\section*{Order parameter of an L1$_0$ film from the 001 and 002 lines}

I want the long-range order parameter $S$ of a stoichiometric alloy AB from two integrated intensities of one film, with every angular factor written out.

\subsection*{Premises and conventions}

The tetragonal cell has height $c$, volume $v$ and four sites. The $\alpha$ sites are $(0,0,0)$ and $(\tfrac12,\tfrac12,0)$. The $\beta$ sites are $(\tfrac12,0,\tfrac12)$ and $(0,\tfrac12,\tfrac12)$. Let $r_\alpha$ be the fraction of $\alpha$ sites held by A, and $r_\beta$ the fraction of $\beta$ sites held by B. There are no vacancies. I define
\begin{equation}
S=r_\alpha+r_\beta-1 .
\label{eq:S}
\end{equation}

For the scattering I assume the following.
\begin{itemize}
\item Scattering is kinematic, refraction is left out, and intensities of different grains add.
\item Occupations and thermal displacements are independent from site to site and of each other. Displacements are Gaussian and isotropic, with the same mean square $u^2$ per Cartesian component for both species.
\item Every grain has its $c$ axis near the film normal. I keep the angular factors at zeroth order in the tilts.
\item The beam is parallel, monochromatic and unpolarized, and its footprint lies within the film. For each line I rock the film through an angle $\omega$ about the symmetric setting, with a detector that accepts the whole diffracted beam, and subtract the smooth background.
\item Grains are large enough that form factors and angular factors are constant across a peak, and each scan takes in the whole peak.
\end{itemize}
The form factors $f_A(Q)$ and $f_B(Q)$ are complex, with dispersion corrections included. Phases are written $e^{i\mathbf Q\cdot\mathbf r}$, and $k=2\pi/\lambda$.

\subsection*{Occupations}

The two sublattices have equally many sites, and half of all atoms are A. Counting A atoms gives $r_\alpha+(1-r_\beta)=1$, so $r_\alpha=r_\beta=r$. Equation \eqref{eq:S} then gives $r=(1+S)/2$. I name the sublattices so that $r\ge\tfrac12$, hence $0\le S\le1$. The mean form factors are
\begin{equation}
\bar f_\alpha=\frac{1+S}{2}f_A+\frac{1-S}{2}f_B,\qquad
\bar f_\beta=\frac{1-S}{2}f_A+\frac{1+S}{2}f_B .
\label{eq:mean}
\end{equation}
Their difference and sum are
\begin{equation}
\bar f_\alpha-\bar f_\beta=S\,(f_A-f_B),\qquad
\bar f_\alpha+\bar f_\beta=f_A+f_B .
\label{eq:diffsum}
\end{equation}

\subsection*{Why mean form factors enter the Bragg peaks}

A grain scatters with amplitude $a=\sum_j f_j e^{i\mathbf Q\cdot(\mathbf R_j+\mathbf u_j)}$. The Gaussian average is $\langle e^{i\mathbf Q\cdot\mathbf u}\rangle=e^{-M}$ with $M=Q^2u^2/2$. In $\langle|a|^2\rangle$ the terms with two different sites factorize by independence, while the terms with equal sites give $\langle|f_j|^2\rangle$. Adding and subtracting the equal-site part of $|\langle a\rangle|^2$ gives
\begin{equation}
\langle|a|^2\rangle=e^{-2M}\Bigl|\sum_j\bar f_j e^{i\mathbf Q\cdot\mathbf R_j}\Bigr|^2
+\sum_j\Bigl(\langle|f_j|^2\rangle-e^{-2M}|\bar f_j|^2\Bigr).
\label{eq:split}
\end{equation}
The second sum contains no lattice phases. It varies with $Q$ through the form factors and $M$ alone, so it is smooth and leaves with the background. The first term holds the Bragg peaks, with the structure factor built from \eqref{eq:mean}.

\subsection*{Structure factors}

For a line $00\ell$ the phase is $1$ on both $\alpha$ sites and $e^{i\pi\ell}=(-1)^\ell$ on both $\beta$ sites:
\begin{equation}
F_{00\ell}=2\bar f_\alpha+2(-1)^\ell\bar f_\beta .
\end{equation}
With \eqref{eq:diffsum}, and with $Q_\ell=2\pi\ell/c$,
\begin{equation}
F_{001}=2S\,[f_A(Q_1)-f_B(Q_1)],\qquad
F_{002}=2\,[f_A(Q_2)+f_B(Q_2)] .
\label{eq:F}
\end{equation}
Each form factor belongs to the scattering vector of its own line.

\subsection*{From structure factor to integrated intensity}

Take a grain of $N$ cells. When $|\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}|^2$ is integrated over one reciprocal cell, all cross terms vanish and the $N$ diagonal terms remain:
\begin{equation}
\int\Bigl|\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}\Bigr|^2d^3Q=\frac{(2\pi)^3N}{v}.
\label{eq:N}
\end{equation}
This factor is the same for both lines.

Next I convert $d^3Q$ to the measured variables. A detector element $d\Omega$ spans an area $k^2d\Omega$ in reciprocal space, perpendicular to the outgoing wave vector $\mathbf k_f$. A rotation $d\omega$ shifts $\mathbf Q$ in the crystal frame by $Q\,d\omega$, perpendicular to $\mathbf Q$ and in the scattering plane. The component of this shift along $\mathbf k_f$ has size $Q\cos\theta\,d\omega$. With $Q=2k\sin\theta$,
\begin{equation}
d^3Q=k^2d\Omega\;2k\sin\theta\cos\theta\,d\omega=k^3\sin2\theta\,d\Omega\,d\omega .
\label{eq:jac}
\end{equation}
The integral over $\omega$ and $\Omega$ therefore carries the Lorentz factor $1/\sin2\theta$.

An unpolarized beam is half perpendicular to the scattering plane, with weight $1$, and half in it, with weight $\cos^22\theta$. The polarization factor is $(1+\cos^22\theta)/2$.

A beam of cross-section $a_0$ lights an area $a_0/\sin\theta$. At depth $z$ the path in and out is $2z/\sin\theta$. For thickness $t$ and linear absorption coefficient $\mu$, the effective volume is
\begin{equation}
\frac{a_0}{\sin\theta}\int_0^t e^{-2\mu z/\sin\theta}dz
=\frac{a_0}{2\mu}\Bigl(1-e^{-2\mu t/\sin\theta}\Bigr).
\label{eq:abs}
\end{equation}

The 001 and 002 planes of a grain are parallel, so the same distribution of tilts feeds both lines and cancels from their ratio. With $2M_\ell=Q_\ell^2u^2$, I collect what depends on the line into
\begin{equation}
C_\ell=\frac{1+\cos^22\theta_\ell}{2\sin2\theta_\ell}
\Bigl(1-e^{-2\mu t/\sin\theta_\ell}\Bigr)
e^{-4\pi^2\ell^2u^2/c^2},
\qquad \sin\theta_\ell=\frac{\ell\lambda}{2c},
\label{eq:C}
\end{equation}
so that $I_{00\ell}=K\,C_\ell\,|F_{00\ell}|^2$ with one constant $K$ for both lines.

\subsection*{Result}

Dividing the two intensities and inserting \eqref{eq:F}, I get
\begin{equation}
\frac{I_{001}/C_1}{I_{002}/C_2}
=S^2\,\frac{|f_A(Q_1)-f_B(Q_1)|^2}{|f_A(Q_2)+f_B(Q_2)|^2}.
\label{eq:ratio}
\end{equation}
Since $S\ge0$, the positive root applies:
\begin{equation}
S=\sqrt{\frac{I_{001}}{I_{002}}\,\frac{C_2}{C_1}}\;
\frac{|f_A(Q_2)+f_B(Q_2)|}{|f_A(Q_1)-f_B(Q_1)|}.
\label{eq:result}
\end{equation}
Exchanging the names A and B leaves \eqref{eq:result} unchanged.

\subsection*{Illustration: a model CoPt film of partial order}

I take A = Pt and B = Co. The given conditions are $\lambda=0.154$ nm, $t=20$ nm and a made-up reading $I_{001}/I_{002}=1.3$ for the background-corrected integrated intensities. The assumed model parameters are $c=0.37$ nm, $\mu=3000$ cm$^{-1}$ and a root-mean-square displacement $u=0.008$ nm. The form factors, in electron units, are assumed too:
\begin{equation}
\begin{aligned}
f_{\rm Pt}(Q_1)&=65+7\,i, & f_{\rm Co}(Q_1)&=20+3.5\,i,\\
f_{\rm Pt}(Q_2)&=55+7\,i, & f_{\rm Co}(Q_2)&=15+3.5\,i .
\end{aligned}
\end{equation}

The Bragg angles are $\theta_1=12.01^\circ$ and $\theta_2=24.60^\circ$. The parts of $C_1/C_2$ are 2.39 from the Lorentz and polarization factors, 1.97 from footprint and absorption, and 1.06 from thermal motion. Their product is $C_1/C_2=4.98$.

The moduli are $|f_{\rm Pt}(Q_1)-f_{\rm Co}(Q_1)|=45.1$ and $|f_{\rm Pt}(Q_2)+f_{\rm Co}(Q_2)|=70.8$. Equation \eqref{eq:result} gives
\begin{equation}
S=\sqrt{\frac{1.3}{4.98}}\times\frac{70.8}{45.1}=0.801.
\end{equation}
The fraction of sites with the right atom is $r=(1+S)/2=0.901$.

Had I put the form factors at $Q_1$ into both lines, the same reading would have given $S=0.970$, an overestimate of the order in this model film. The value $S=0.801$ belongs to the model and its assumed parameters.

The curve with the form factors at $Q_1$ in both lines runs above the correct one and reaches full order, $S=1$, already at an intensity ratio of 1.38, where the correct curve needs 2.02. Plotted is $S$ from \eqref{eq:result} against $I_{001}/I_{002}$ for the two choices of form factors, with $\lambda=0.154$ nm, $t=20$ nm, $c=0.37$ nm, $\mu=3000$ cm$^{-1}$, $u=0.008$ nm and the model form factors held fixed.

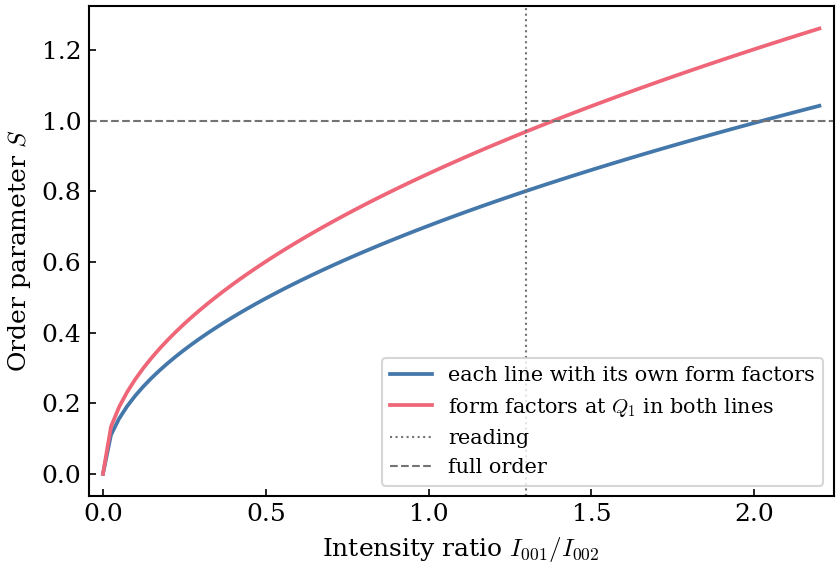

